# The perfect-pairing energy formula and the bond angle of H₂O

A Lewis structure says which electrons are paired into bonds, which stay unpaired and which form lone pairs. The perfect-pairing formula turns this into an energy: each pair of electrons in different orbitals contributes an exchange integral, weighted by how their spins are coupled. Below, the formula is derived and then applied to H₂O with bonds made from pure oxygen p orbitals.

## 1. Premises and conventions

1. The Hamiltonian $H$ is spin-free and symmetric in the $N$ electrons. The nuclei are fixed.
2. The orbitals $\varphi_i$ are real and normalised. Orbitals on different atoms may overlap. The spatial product is $\Phi=\varphi_1(1)\varphi_2(2)\cdots\varphi_N(N)$, in which a lone-pair orbital appears twice.
3. The normalised spin function $\Theta$ is a product of singlets, one for each bond and each lone pair, and of spin-up functions for any unpaired electrons.
4. The wave function is $\Psi=\mathcal A\,\Phi\Theta$ with $\mathcal A=\sum_P(-1)^P P$. Each permutation $P=P^rP^\sigma$ acts on positions and spins together.
5. Besides the identity, single exchanges of two electrons between different orbitals are kept in the numerator of the energy. In the denominator the identity is kept. All other terms are dropped.

Spins $\mathbf s_i$ are in units of $\hbar$. The Coulomb energy and the exchange integrals are

$$Q=\langle\Phi|H|\Phi\rangle,\qquad J_{ij}=\langle\Phi|(H-Q)\,P^r_{ij}|\Phi\rangle .$$

With this sign convention, a negative $J_{ij}$ means that singlet pairing lowers the energy.

## 2. From antisymmetry to spin exchange

The antisymmetriser obeys $\mathcal A^\dagger=\mathcal A$ and $\mathcal A^2=N!\,\mathcal A$, and it commutes with $H$. The factor $N!$ cancels between numerator and denominator, so

$$E-Q=\frac{\sum_P(-1)^P\langle\Phi|(H-Q)P^r|\Phi\rangle\langle\Theta|P^\sigma|\Theta\rangle}{\sum_P(-1)^P\langle\Phi|P^r|\Phi\rangle\langle\Theta|P^\sigma|\Theta\rangle}.$$

Take first the case where every orbital holds one electron. The identity contributes $\langle\Phi|H-Q|\Phi\rangle=0$ to the numerator and 1 to the denominator. A transposition has parity $-1$. Premise 5 then gives

$$E=Q-\sum_{i<j}J_{ij}\,\langle P^\sigma_{ij}\rangle. \tag{1}$$

Two electrons in orbitals of overlap $S$ show what premise 5 does. Before any term is dropped, the singlet and triplet energies are

$$E_\pm=Q\pm\frac{J_{12}}{1\pm S^2},$$

with the upper sign for the singlet. Setting the denominators to 1 gives $Q\pm J_{12}$, in agreement with (1).

**Lone pairs.** Let electrons 1 and 2 share one orbital, and let $t$ exchange them. Then $t^r\Phi=\Phi$, while $t^\sigma\Theta=-\Theta$ because their spins form a singlet. Replacing $P$ by $Pt$ changes the parity and also the sign of the spin factor, so the two terms are equal.

With $m$ lone pairs, the permutations therefore fall into sets of $2^m$ equal terms, and the factor $2^m$ cancels in the quotient. One representative per set is enough, and premise 5 is applied to these representatives.

Two different transpositions between different orbitals never fall into the same set. Their product is either a 3-cycle or a double exchange containing transpositions between different orbitals, and neither is a product of exchanges inside lone pairs. Equation (1) thus still holds, with the sum running over pairs of electrons in *different* orbitals. The repulsion inside a lone pair is contained in $Q$.

## 3. The three spin couplings

Two spins ½ form a triplet, with $\mathbf s_i\cdot\mathbf s_j=\tfrac14$, or a singlet, with $\mathbf s_i\cdot\mathbf s_j=-\tfrac34$. Spin exchange multiplies the triplet by $+1$ and the singlet by $-1$. The linear function of $\mathbf s_i\cdot\mathbf s_j$ with these two values is

$$P^\sigma_{ij}=\tfrac12\left(1+4\,\mathbf s_i\cdot\mathbf s_j\right). \tag{2}$$

The expectation values in $\Theta$ follow case by case.

- **Paired.** The two electrons form a singlet, so $\langle\mathbf s_i\cdot\mathbf s_j\rangle=-\tfrac34$ and $\langle P^\sigma_{ij}\rangle=-1$.
- **Uncoupled.** The electrons belong to different factors of $\Theta$, and at least one factor is a singlet. A singlet is unchanged by spin rotations, so the mean spin vector of each of its electrons is zero. Since $\Theta$ factorises, $\langle\mathbf s_i\cdot\mathbf s_j\rangle=\langle\mathbf s_i\rangle\cdot\langle\mathbf s_j\rangle=0$ and $\langle P^\sigma_{ij}\rangle=\tfrac12$.
- **Parallel.** Both electrons are unpaired with spin up. They are in a triplet state, so $\langle\mathbf s_i\cdot\mathbf s_j\rangle=\tfrac14$ and $\langle P^\sigma_{ij}\rangle=1$.

Inserting these values in (1) gives the perfect-pairing formula:

$$\boxed{E=Q+\sum_{\text{paired}}J_{ij}-\tfrac12\sum_{\text{uncoupled}}J_{ij}-\sum_{\text{parallel}}J_{ij}} \tag{3}$$

Each pair of electrons in different orbitals belongs to one of the three sums.

Two rules for lone pairs follow by counting:

- An electron facing a lone pair is uncoupled from both of its electrons. The contribution is $2\times(-\tfrac12J)=-J$.
- Two lone pairs facing each other have four uncoupled combinations. The contribution is $4\times(-\tfrac12J)=-2J$, a repulsion when $J<0$.

## 4. H₂O with pure p bonds

Let the molecule lie in the $xy$ plane, with both O–H lengths equal to $R$ and the bond angle equal to $\theta$, where $0<\theta<\pi$. Oxygen has lone pairs in 1s, 2s and $2p_z$. Its two remaining electrons occupy perpendicular p orbitals $p_1$ and $p_2$ in the plane. The hydrogen orbitals are $a$ and $b$. The bonds pair $p_1$ with $a$ and $p_2$ with $b$.

**Premise for the integrals.** Each exchange integral is taken as a pair quantity,

$$J_{ij}=\langle\varphi_i(1)\varphi_j(2)|w|\varphi_j(1)\varphi_i(2)\rangle .$$

For an O–H pair, the effective operator $w$ is symmetric about the O–H axis and the same for both bonds. Within oxygen it is unchanged by rotation about $z$. For the H–H pair the integral depends on the H–H distance.

**Direction dependence.** Let a p orbital make an angle $\chi$ with an O–H axis. It splits into parts along and across that axis, $p=\cos\chi\,p_\sigma+\sin\chi\,p_\pi$. Reflection in the plane that contains the axis and is perpendicular to $p_\pi$ reverses $p_\pi$ and leaves $p_\sigma$, the hydrogen orbital and $w$ unchanged. The mixed integrals equal their own negatives and vanish. Hence

$$J(\chi)=J_\sigma\cos^2\chi+J_\pi\sin^2\chi. \tag{4}$$

**Geometry.** Let $a$ lie outside the right angle between $p_1$ and $p_2$ by $\delta_a$ from $p_1$, and let $b$ lie outside it by $\delta_b$ from $p_2$. Negative values mean a position inside. Then $\theta=\tfrac{\pi}{2}+\delta_a+\delta_b$, and formula (3) gives these terms:

| Electrons | Coupling | Contribution |
|---|---|---|
| $p_1,a$ and $p_2,b$ | paired | $J(\delta_a)+J(\delta_b)$ |
| $p_2,a$ and $p_1,b$ | uncoupled | $-\tfrac12J(\tfrac{\pi}{2}+\delta_a)-\tfrac12J(\tfrac{\pi}{2}+\delta_b)$ |
| $a,b$ | uncoupled | $-\tfrac12J_{HH}$ |
| $a$ and $b$ with the $p_z$ lone pair | uncoupled | $-2J_\pi$ |

The $p_z$ term is independent of $\theta$ because $p_z$ is perpendicular to both bonds. The terms of $a$ and $b$ with the 1s and 2s pairs depend on $R$ alone, since s orbitals have no direction. Exchange terms within oxygen do not change when $p_1$ and $p_2$ turn together about $z$.

The Coulomb energy $Q$ between oxygen and each hydrogen is also independent of $\theta$, because the summed density of $p_1$ and $p_2$ is symmetric about $z$. The Coulomb interaction between the two neutral hydrogen atoms is set to zero in this model.

**Sum over the bonds.** With (4), each bond contributes

$$J(\delta)-\tfrac12J(\tfrac{\pi}{2}+\delta)=J_\sigma-\tfrac12J_\pi+\tfrac32\Delta\sin^2\delta,\qquad \Delta=J_\pi-J_\sigma .$$

The identity $\sin^2\delta_a+\sin^2\delta_b=1-\cos(\delta_a+\delta_b)\cos(\delta_a-\delta_b)$, together with $\cos(\delta_a+\delta_b)=\cos(\theta-\tfrac{\pi}{2})=\sin\theta$, turns the sum over both bonds into

$$2J_\sigma-J_\pi+\tfrac32\Delta\left[1-\sin\theta\cos(\delta_a-\delta_b)\right].$$

For $\Delta>0$ the p orbitals take the orientation of lowest energy. Since $\sin\theta>0$, this is $\delta_a=\delta_b$. Collecting the terms independent of $\theta$ in $E_0$ gives

$$E(\theta)=E_0+\tfrac32\Delta(1-\sin\theta)-\tfrac12J_{HH}(r),\qquad r=2R\sin\tfrac{\theta}{2}. \tag{5}$$

Without the H–H term, the minimum lies at $\theta=\tfrac{\pi}{2}$: pure p bonds stand at a right angle.

**Effect of the hydrogens on each other.** Let the H–H exchange integral be $J_{HH}=-A\,e^{-(r-r_0)/\rho}$ with $A,\rho>0$. Its contribution $-\tfrac12J_{HH}$ is then a repulsion. Using $dr/d\theta=R\cos\tfrac{\theta}{2}$, the condition $dE/d\theta=0$ becomes

$$-\cos\theta=\frac{AR}{3\rho\Delta}\cos\frac{\theta}{2}\;e^{-(r-r_0)/\rho}. \tag{6}$$

The right side is positive for $0<\theta<\pi$, so $\cos\theta<0$ and the angle exceeds $\tfrac{\pi}{2}$.

The solution is a single minimum. The bond term in (5) has second derivative $\tfrac32\Delta\sin\theta>0$. The repulsion $V=-\tfrac12J_{HH}$ has second derivative

$$V\left[\frac{R^2}{\rho^2}\cos^2\frac{\theta}{2}+\frac{R}{2\rho}\sin\frac{\theta}{2}\right]>0 .$$

The energy is therefore convex in $\theta$. Its slope is negative at $\tfrac{\pi}{2}$ and tends to $\tfrac32\Delta>0$ at $\pi$, so the minimum lies between these angles.

## 5. Numerical illustration

All parameters here are assumed values of the model:

- O–H exchange integrals: $J_\sigma$ = −2.5 eV and $J_\pi$ = 0.5 eV
- O–H length: $R$ = 1.0 Å
- H–H exchange: $A$ = 1.5 eV at $r_0$ = 1.5 Å, with decay length $\rho$ = 0.4 Å

They give $\Delta$ = 3 eV. Solving (6) yields

$$\theta_{\min}=\theta\ \text{at the root of (6)}$$

with the value **102.8°**, which is 12.8° more than a right angle. The H–H distance is 1.56 Å.

The energy balance shows why the angle opens. Relative to the right angle, the bond term rises by 0.112 eV, while the H–H repulsion falls from 0.929 eV to 0.640 eV. The net gain is 0.177 eV. In this model, pairing with p orbitals sets the right angle as the starting point, and the repulsion between uncoupled hydrogen electrons widens it.

The bond term alone is lowest at the right angle, but adding the falling H–H repulsion moves the minimum to 102.8°. The curves show the two $\theta$-dependent terms of (5) and their sum $E-E_0$ against the bond angle, with $\Delta$ = 3 eV, $R$ = 1.0 Å, $A$ = 1.5 eV, $r_0$ = 1.5 Å and $\rho$ = 0.4 Å held fixed.

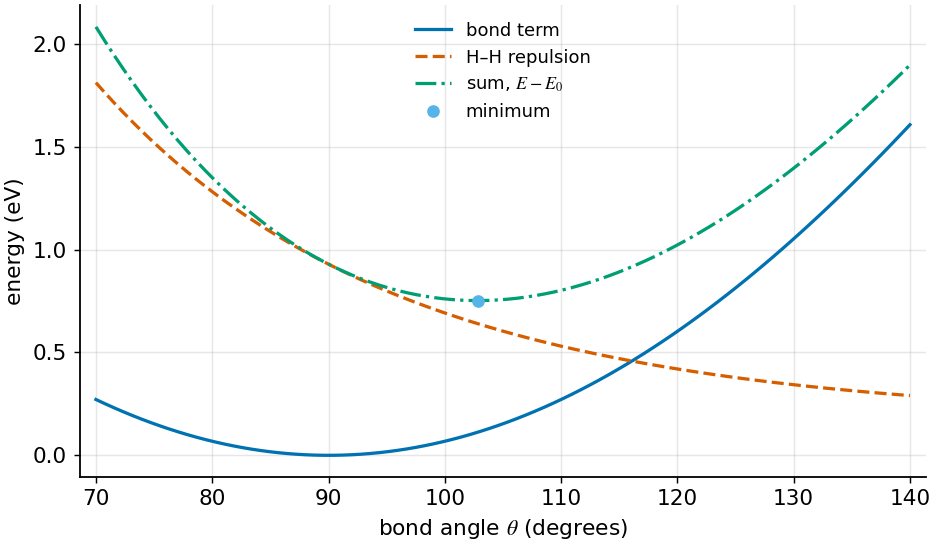

